\section*{Misclassification at an upper specification limit: the small-noise law}

\subsection*{1. Premises and conventions}

A part has a true value $X$ and a measured value $Y$. The premises are as follows.

\begin{itemize}
\item[(a)] $X$ has a probability density $f$ on the real line. The function $f$ is twice differentiable and $|f''(x)|\le M$ for all $x$, with $M$ finite.
\item[(b)] The measurement adds an independent, unbiased normal error:
\begin{equation}
Y=X+sZ,\qquad s>0,
\end{equation}
where $Z$ is standard normal and independent of $X$. Thus $s$ is the standard deviation of the error.
\item[(c)] A part conforms when $X\le U$. It is accepted when $Y\le U$ and rejected when $Y>U$. There is no other limit.
\item[(d)] $f$ and $U$ stay fixed as $s\to0$.
\end{itemize}

The two misclassification probabilities are joint probabilities, counted per tested part:
\begin{equation}
P_{\mathrm{FA}}=\Pr(X>U,\;Y\le U),\qquad
P_{\mathrm{FR}}=\Pr(X\le U,\;Y>U).
\end{equation}
FA stands for false accept, FR for false reject. Neither is conditioned on the part being good, bad, accepted or rejected.

The standard normal density and its upper tail are
\begin{equation}
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
Q(t)=\int_t^\infty\varphi(z)\,dz .
\end{equation}

\textbf{Claim.} Under (a)--(d),
\begin{align}
P_{\mathrm{FA}}&=\frac{s\,f(U)}{\sqrt{2\pi}}+\frac{s^2f'(U)}{4}+O(s^3),\\
P_{\mathrm{FR}}&=\frac{s\,f(U)}{\sqrt{2\pi}}-\frac{s^2f'(U)}{4}+O(s^3).
\end{align}

\subsection*{2. Reduction to two one-dimensional integrals}

Fix $X=x>U$. Since $Z$ is independent of $X$ and symmetric about zero,
\begin{equation}
\Pr(Y\le U\mid X=x)=\Pr\!\left(Z\le-\frac{x-U}{s}\right)=Q\!\left(\frac{x-U}{s}\right).
\end{equation}
Weight this with $f(x)$, integrate over the nonconforming parts, and substitute $x=U+st$, $dx=s\,dt$:
\begin{equation}
P_{\mathrm{FA}}=\int_U^\infty f(x)\,Q\!\left(\frac{x-U}{s}\right)dx
=s\int_0^\infty f(U+st)\,Q(t)\,dt .
\end{equation}

For a conforming part, $x\le U$, the probability of rejection is
\begin{equation}
\Pr(Y>U\mid X=x)=\Pr\!\left(Z>\frac{U-x}{s}\right)=Q\!\left(\frac{U-x}{s}\right).
\end{equation}
The substitution $x=U-st$ reverses the limits of integration, which absorbs the minus sign of $dx=-s\,dt$:
\begin{equation}
P_{\mathrm{FR}}=s\int_0^\infty f(U-st)\,Q(t)\,dt .
\end{equation}
Both formulas hold for every $s>0$. They differ in the side of $U$ on which $f$ is sampled.

\subsection*{3. Moments of the normal tail}

Define
\begin{equation}
J_n=\int_0^\infty t^n Q(t)\,dt,\qquad n=0,1,2,3 .
\end{equation}
Insert the definition of $Q$. The integrand is nonnegative, so Tonelli's theorem permits the exchange of the integrations over the region $0<t<z$:
\begin{equation}
J_n=\int_0^\infty\varphi(z)\left(\int_0^z t^n\,dt\right)dz
=\frac{1}{n+1}\int_0^\infty z^{n+1}\varphi(z)\,dz .
\end{equation}

The remaining integrals follow from $\varphi'(z)=-z\varphi(z)$.

\begin{itemize}
\item $n=0$: $\int_0^\infty z\varphi\,dz=\varphi(0)=1/\sqrt{2\pi}$.
\item $n=1$: $z^2\varphi$ is even and its integral over the real line is the variance 1. Hence $\int_0^\infty z^2\varphi\,dz=1/2$.
\item $n=2$: integration by parts gives $\int_0^\infty z^3\varphi\,dz=2\int_0^\infty z\varphi\,dz=2/\sqrt{2\pi}$.
\item $n=3$: integration by parts gives $\int_0^\infty z^4\varphi\,dz=3\int_0^\infty z^2\varphi\,dz=3/2$.
\end{itemize}
The boundary terms vanish at zero because of the powers of $z$, and at infinity because of the Gaussian factor. Therefore
\begin{equation}
J_0=\frac1{\sqrt{2\pi}},\qquad J_1=\frac14,\qquad
J_2=\frac{2}{3\sqrt{2\pi}},\qquad J_3=\frac38 .
\end{equation}

\subsection*{4. Expansion with a bounded remainder}

Taylor's theorem with the Lagrange remainder, applied at $U$, gives for every real $h$
\begin{equation}
f(U+h)=f(U)+h f'(U)+r(h),\qquad |r(h)|\le\frac{M h^2}{2}.
\end{equation}
The bound holds for all $h$ because premise (a) bounds $f''$ on the whole line. The expansion may therefore be used under the integral up to $t=\infty$.

Put $h=st$ in the false-accept integral. Each term is integrable against $Q$, since $J_0$, $J_1$ and $J_2$ are finite:
\begin{equation}
P_{\mathrm{FA}}=s f(U)J_0+s^2f'(U)J_1+\rho_{\mathrm{FA}},\qquad
\rho_{\mathrm{FA}}=s\int_0^\infty r(st)\,Q(t)\,dt .
\end{equation}
Put $h=-st$ in the false-reject integral. The linear term changes sign:
\begin{equation}
P_{\mathrm{FR}}=s f(U)J_0-s^2f'(U)J_1+\rho_{\mathrm{FR}},\qquad
\rho_{\mathrm{FR}}=s\int_0^\infty r(-st)\,Q(t)\,dt .
\end{equation}
Both remainders obey the same bound:
\begin{equation}
|\rho_{\mathrm{FA}}|,\;|\rho_{\mathrm{FR}}|\;\le\;
s\cdot\frac{M s^2}{2}\,J_2=\frac{M s^3}{3\sqrt{2\pi}} .
\end{equation}
Inserting $J_0$ and $J_1$ proves the claim, with an explicit constant for the $O(s^3)$ term.

The signs have a direct reading. If $f'(U)<0$, the density just above $U$ is smaller than just below it. Fewer parts are then available for false acceptance than for false rejection, and the $s^2$ terms express this difference.

\subsection*{5. The third-order term}

Suppose in addition that $f$ is three times differentiable with $|f'''|\le K$ on the real line. Then
\begin{equation}
\left|f(U\pm h)-f(U)\mp h f'(U)-\tfrac12h^2f''(U)\right|\le\frac{K h^3}{6},\qquad h\ge0 .
\end{equation}
Integration as in Section 4 gives
\begin{equation}
\rho_{\mathrm{FA}}=\frac{s^3f''(U)}{3\sqrt{2\pi}}+\eta_{\mathrm{FA}},\qquad
\rho_{\mathrm{FR}}=\frac{s^3f''(U)}{3\sqrt{2\pi}}+\eta_{\mathrm{FR}},
\end{equation}
where
\begin{equation}
|\eta_{\mathrm{FA}}|,\;|\eta_{\mathrm{FR}}|\le s\cdot\frac{K s^3}{6}J_3=\frac{K s^4}{16}.
\end{equation}
The third-order terms have equal signs. When $f''(U)\ne0$, the remainder of the two-term law is of order $s^3$ and of no smaller order.

\subsection*{6. Consequences}

\textbf{Total misclassification.} Adding the two laws cancels the slope:
\begin{equation}
P_{\mathrm{FA}}+P_{\mathrm{FR}}=\sqrt{\frac{2}{\pi}}\;s\,f(U)+O(s^3).
\end{equation}

\textbf{Bias of the reject fraction.} The event $\{X>U,\,Y>U\}$ belongs both to the nonconforming parts and to the rejected parts. Subtracting its probability from each gives an identity for every $s$:
\begin{equation}
\Pr(Y>U)-\Pr(X>U)=P_{\mathrm{FR}}-P_{\mathrm{FA}} .
\end{equation}
With the premise of Section 5, the third-order terms cancel in the difference:
\begin{equation}
\Pr(Y>U)-\Pr(X>U)=-\frac{s^2f'(U)}{2}+\eta,\qquad |\eta|\le\frac{K s^4}{8}.
\end{equation}
On a falling flank, $f'(U)<0$, the reject fraction therefore exceeds the nonconforming fraction for all sufficiently small $s$. The bias is of second order in $s$, while each misclassification probability is of first order if $f(U)>0$.

\textbf{Ratio of the two errors.} If $f(U)>0$, division of the two laws gives
\begin{equation}
\frac{P_{\mathrm{FA}}}{P_{\mathrm{FR}}}=1+\sqrt{\frac{\pi}{2}}\;\frac{s f'(U)}{f(U)}+O(s^2).
\end{equation}
The ratio tends to 1 as $s\to0$, whatever the slope.

\textbf{Width of the critical layer.} Let $f(U)>0$ and $a\ge0$. Restricting the false-accept integral to $t>a$ selects parts with $X>U+as$. Its leading term contains, after integration by parts,
\begin{equation}
\int_a^\infty Q(t)\,dt=\varphi(a)-aQ(a).
\end{equation}
Dividing by $J_0$ gives the limiting share of false accepts that come from beyond $U+as$:
\begin{equation}
\lim_{s\to0}\Pr(X>U+as\mid X>U,\,Y\le U)=e^{-a^2/2}-\sqrt{2\pi}\,a\,Q(a).
\end{equation}
For $a=2$ this share is 2.13\,\%. The critical layer thus has a width proportional to $s$, which is why the law contains $f$ and its derivative at $U$ alone.

\subsection*{7. A closed-form check}

Let $X$ be normal with mean $U$ and standard deviation $\sigma$. Write $X=U+\sigma W$, with $W$ standard normal and independent of $Z$. False acceptance requires
\begin{equation}
W>0,\qquad Z\le-\frac{\sigma}{s}W .
\end{equation}
In the $(W,Z)$ plane this is a sector with apex at the origin and opening angle
\begin{equation}
\frac{\pi}{2}-\arctan\frac{\sigma}{s}=\arctan\frac{s}{\sigma}.
\end{equation}
The joint density of $W$ and $Z$ is rotationally symmetric, so the probability of the sector is its angle divided by $2\pi$:
\begin{equation}
P_{\mathrm{FA}}=\frac{1}{2\pi}\arctan\frac{s}{\sigma}
=\frac{s}{2\pi\sigma}-\frac{s^3}{6\pi\sigma^3}+O(s^5).
\end{equation}
Here $f(U)=1/(\sqrt{2\pi}\,\sigma)$ and $f'(U)=0$. The law gives $s f(U)/\sqrt{2\pi}=s/(2\pi\sigma)$, in agreement with the first term. Moreover $f''(U)=-1/(\sqrt{2\pi}\,\sigma^3)$, and the third-order term of Section 5 becomes $-s^3/(6\pi\sigma^3)$, in agreement with the second.

\subsection*{8. Illustration: Cu line resistance near its upper test limit}

Consider a model population of Cu test lines at one fixed test temperature. Let $X$ be the true line resistance divided by its design value, so that $X$, $s$ and $f$ are dimensionless. The upper test limit is $U=1.08$.

The true values are assumed to be normal with assumed mean $\mu=1.00$ and assumed standard deviation $\sigma=0.04$. The measurement error is normal and independent, with assumed standard deviation $s=0.004$ on the same scale. The results below belong to this model.

\textbf{Density and slope at the limit.} For the normal density,
\begin{equation}
f(U)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\!\left[-\frac{(U-\mu)^2}{2\sigma^2}\right]=1.35,
\qquad
f'(U)=-\frac{U-\mu}{\sigma^2}f(U)=-67.5.
\end{equation}

\textbf{Expected counts.} For $N=100000$ tested lines the expected number of each error is $N$ times its probability. The two terms of the law contribute
\begin{equation}
\frac{N s f(U)}{\sqrt{2\pi}}=215.4,\qquad
\frac{N s^2f'(U)}{4}=-27.0.
\end{equation}
Hence
\begin{equation}
N P_{\mathrm{FA}}\approx 188.4,\qquad
N P_{\mathrm{FR}}\approx 242.4.
\end{equation}

\textbf{Error bound.} With $z=(x-\mu)/\sigma$,
\begin{equation}
f''(x)=\frac{(z^2-1)e^{-z^2/2}}{\sqrt{2\pi}\,\sigma^3}.
\end{equation}
For $z^2\le1$ the factor $|z^2-1|e^{-z^2/2}$ is at most 1. For $z^2>1$ it is below $z^2e^{-z^2/2}$, whose maximum is $2/e<1$. So $M=1/(\sqrt{2\pi}\,\sigma^3)$ is a valid bound, and each count from the law is in error by at most
\begin{equation}
\frac{N M s^3}{3\sqrt{2\pi}}=\frac{N}{6\pi}\left(\frac{s}{\sigma}\right)^3=5.3.
\end{equation}
Numerical evaluation of the integrals in Section 2 gives 190.5 false accepts and 244.6 false rejects. Both lie within the bound.

The two-term law is compared with the integrals of Section 2 in the figure, which shows the expected counts of both errors against $s$ for $N=100000$, $U=1.08$, $\mu=1.00$ and $\sigma=0.04$. Law and integrals merge at small $s$; as $s$ grows, the integrals rise above the law for both errors, and the gap between false rejects and false accepts widens.

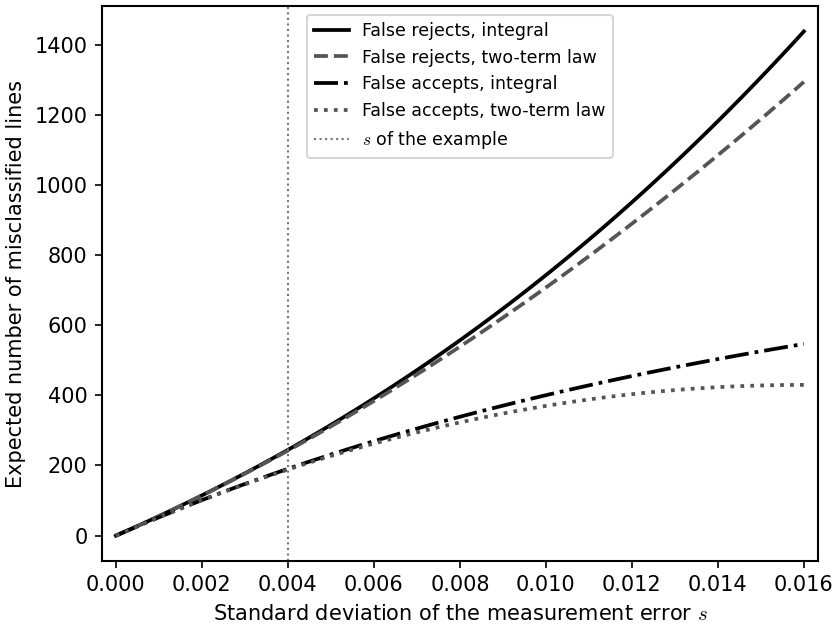

\textbf{Reject count.} The measured value is normal with variance $\sigma^2+s^2$. The expected number of nonconforming lines is 2275.0, and the expected number of rejected lines is 2329.1. Their difference is 54.1, compared with $-N s^2f'(U)/2=54.0$ from the law.